**Does quantum motion spoil the algebraic Bragg peaks of a methane monolayer?**

Student: The claim is that a two-dimensional crystal at temperature T > 0 has no delta-function Bragg peaks. Near a reciprocal-lattice vector G its structure factor goes as

S(k) ~ |k − G|^(−2+η), with η = k_B T G² (3μ + λ) / [4π μ (2μ + λ)],

where λ and μ are the two-dimensional Lamé constants. Now put an incommensurate methane monolayer on graphite at 40 K. I see k_B T in that formula and no ħ. Why should I trust a classical exponent there?

Lecturer: Let us find the line where ħ was dropped. First the premises. The molecules are point masses M on an infinite triangular lattice with spacing a. The forces between them are harmonic. The graphite holds the layer flat and, because the layer is incommensurate, we let it exert no lateral force. S(k) is the equal-time structure factor per molecule, so uncorrelated molecules would give S = 1.

Student: And the displacements u_R are Gaussian, so the average of a phase factor is simple.

Lecturer: Yes, in quantum as in classical harmonic theory. The correlation function at G is

C(R) = ⟨exp[iG·(u_R − u_0)]⟩ = exp[−W(R)], W(R) = ½⟨[G·(u_R − u_0)]²⟩.

Expand in normal modes with wavevector q, branch s, frequency ω and unit polarization vector e:

W(R) = (1/N) Σ_(q,s) (G·e)² [1 − cos(q·R)] A(ω),

where N is the number of molecules and A(ω) is the mean square amplitude of a mode. The classical assumption enters through A, by equipartition:

A_cl = k_B T/(Mω²).

Student: Then show me that the logarithm comes from there.

Lecturer: At small q, Mω² equals (2μ + λ)σq² for the longitudinal branch and μσq² for the transverse one, with σ = √3 a²/2 the area per molecule. The sum over q becomes σ∫d²q/(2π)². The factor 1 − cos(q·R) suppresses q below 1/R, and the lattice cuts q off near 1/a. Between these limits the integrand is proportional to 1/q², so ∫q dq/q² gives ln(R/a). The angular integral supplies the coefficient:

(k_B T G²/4π²) ∫dφ [cos²φ/(2μ + λ) + sin²φ/μ] = η.

So C(R) falls as R^(−η). For 0 < η < 2 its two-dimensional Fourier transform, taken with a convergence factor, goes as |k − G|^(−2+η).

**Putting ħ back**

Student: Fine. Now replace the classical amplitude by the quantum one.

Lecturer: For a harmonic mode in thermal equilibrium,

A = (ħ/2Mω) coth(ħω/2k_B T).

With x = ħω/(2k_B T), we have A = A_cl · x coth x, and x coth x = 1 + x²/3 − x⁴/45 + … . Therefore

A = k_B T/(Mω²) + ħ²/(12 M k_B T) − ħ⁴ω²/[720 M (k_B T)³] + …

Look at the second term.

Student: The frequency has cancelled. So each mode gets the same extra amplitude, soft or stiff.

Lecturer: And that makes the sum easy. The two polarization vectors at each q are orthonormal, so Σ_s (G·e)² = G². The average of 1 − cos(q·R) over the Brillouin zone is 1 for any lattice vector R ≠ 0. The first correction to W is

w = ħ²G²/(12 M k_B T) for R ≠ 0, and zero for R = 0.

It contains no elastic constant and does not depend on distance.

Student: A constant in W multiplies C(R) by e^(−w). It cannot tilt a power law. But you have kept one term of a series. Perhaps the later terms add up to a logarithm.

Lecturer: Then use a bound in place of the series. The expansion of coth in its poles gives

x coth x = 1 + 2 Σ_(n≥1) x²/(x² + n²π²).

Dropping x² from each denominator makes each term larger, and Σ 1/n² = π²/6. Hence 1 ≤ x coth x ≤ 1 + x²/3 for every real x. The weights (G·e)²[1 − cos(q·R)] are nonnegative, so

W_cl(R) ≤ W(R) ≤ W_cl(R) + w for every R ≠ 0.

A quantity trapped in a strip of fixed width cannot gain a term proportional to ln R. At any T > 0 the exponent η keeps its classical value to all orders in ħ, within our harmonic premises.

**What happens to the peak**

Student: So what would change in S(k)? The peak is infinite at G anyway. Saying that it is "lower" sounds empty.

Lecturer: Compare at a fixed k away from G. For general k, put k in place of G in w. The term R = 0 contributes 1 to S and is untouched, while the others carry the factor e^(−w). To first order in the correction to W,

S(k) = 1 + e^(−w(k)) [S_cl(k) − 1].

The power-law part is multiplied by e^(−w), and a smooth background 1 − e^(−w) appears. The shape of the singularity stays.

**The size for methane**

Student: Now numbers, please.

Lecturer: The mass is 16.04 amu. We build a model layer with an assumed spacing a = 4.15 Å. The √3 registry with graphite would need √3 times the substrate's lattice constant. With the compiled 2.461 Å (300 K, listed by Wikipedia), taken here as the substrate's period, that is 4.26 Å. Our layer is denser than that registry, and its incommensurability is a premise of the model.

The shortest reciprocal-lattice vectors have length G = 4π/(√3 a) = 1.75 Å⁻¹. The first correction is then

w = 0.0193.

At fixed k near such a G, the power-law part drops by 1.91 %.

Student: You got that without a spring constant. But to judge whether the first correction suffices, you need the frequencies.

Lecturer: Right. Join nearest neighbours by springs with an assumed constant f = 0.8 N/m. The small-q frequencies then give λ = μ = √3 f/4, and

η = k_B T G²/(3πμ) = 0.0517.

For the next term of the series we need (1/N) Σ_(q,s) (G·e)² ω². This is G² times the restoring force constant of one molecule with all others held fixed, divided by M. Six springs at 60° intervals give a force constant 3f in every direction. For R beyond the nearest neighbours the cosine part vanishes, so the second correction is

−w₂, with w₂ = ħ⁴G² f/[240 M² (k_B T)³] = 0.00105.

Student: Is that again an estimate, or a bound?

Lecturer: A bound. In the pole expansion set y = x²/(n²π²). Each term is y/(1 + y), which lies between y − y² and y. With Σ 1/n⁴ = π⁴/90 this gives x coth x ≥ 1 + x²/3 − x⁴/45. So beyond the nearest neighbours the total quantum shift of W lies between w − w₂ and w.

At large R the shift tends to a constant w∞, because the cosine average of a bounded function over the zone dies out there (Riemann–Lebesgue lemma). Integrating the full coth over the zone of the spring lattice gives w∞ = 0.0183, inside the bounds.

Student: Let me try to rescue my objection. Your w is small, but so is η. Compare the two.

Lecturer: Good. At large R, e^(−w∞) R^(−η) = (bR)^(−η) with b = exp(w∞/η). Both w∞ and η are proportional to G², so b is the same for every reflection. In the model b = 1.42. The quantum layer at distance R is as correlated as the classical layer at distance bR. The loss looks like a change of the length scale, and the exponent does not notice it.

**Cooling further**

Student: Then cool it to 20 K. Your correction has T in the denominator.

Lecturer: Keep a and f fixed.

| Quantity | 40 K | 20 K |
|---|---|---|
| η | 0.0517 | 0.0258 |
| first correction w | 0.0193 | 0.0385 |
| second correction w₂ | 0.00105 | 0.00844 |
| full shift w∞ | 0.0183 | 0.0324 |

On halving T, η halves, w doubles and w₂ grows eightfold. At the lower temperature w exceeds η, and the exponent formula still holds.

How does the quantum shift compare with the exponent as the temperature changes? The plot shows η, the full shift w∞ and its bounds w and w − w₂ for the shortest G, with a = 4.15 Å and f = 0.8 N/m held fixed. On cooling, η falls in proportion to T while w∞ rises and overtakes it between 20 K and 40 K; on warming, the bounds close in on w∞.

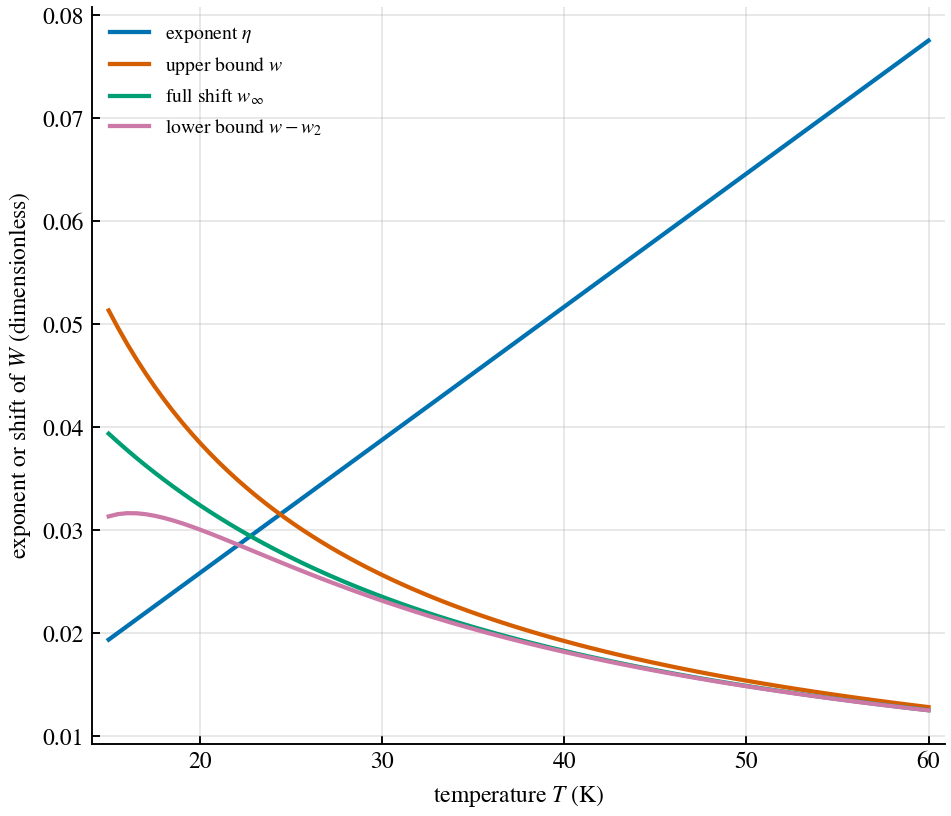

Student: And at T = 0 your bound becomes w = ∞, which says nothing.

Lecturer: Correct, so there we return to A itself, which becomes ħ/(2Mω). In two dimensions the small-q integral is ∫q dq/q, which converges. W(R) stays finite as R → ∞, and delta-function Bragg peaks return. The limits do not commute: at any T > 0, the modes with ħω well below k_B T are classical, and they control the largest distances.

Student: Does a chain behave the same way?

Lecturer: With springs f between neighbours, the classical result is ⟨(u_n − u_0)²⟩ = |n| k_B T/f. The correlation decays exponentially in |n|. For k_B T G² ≪ f the peaks are Lorentzians of half-width k_B T G²/(2fa), with a the chain spacing. The first quantum correction adds ħ²/(6 M k_B T) for n ≠ 0, again a constant, so the width stays. At T = 0 the small-q integral is ∫dq/q, cut off at 1/R, and

⟨(u_n − u_0)²⟩ → [ħ/(π√(Mf))] ln|n| + constant.

The chain still diverges at T = 0, but logarithmically.

Student: So I was right that equipartition fails for the methane layer, and wrong about what that damages.

Lecturer: Yes. It enters through the amplitude of every mode. Dropping it multiplies the correlations between different molecules by e^(−w) at first order, and for T > 0 it leaves η alone.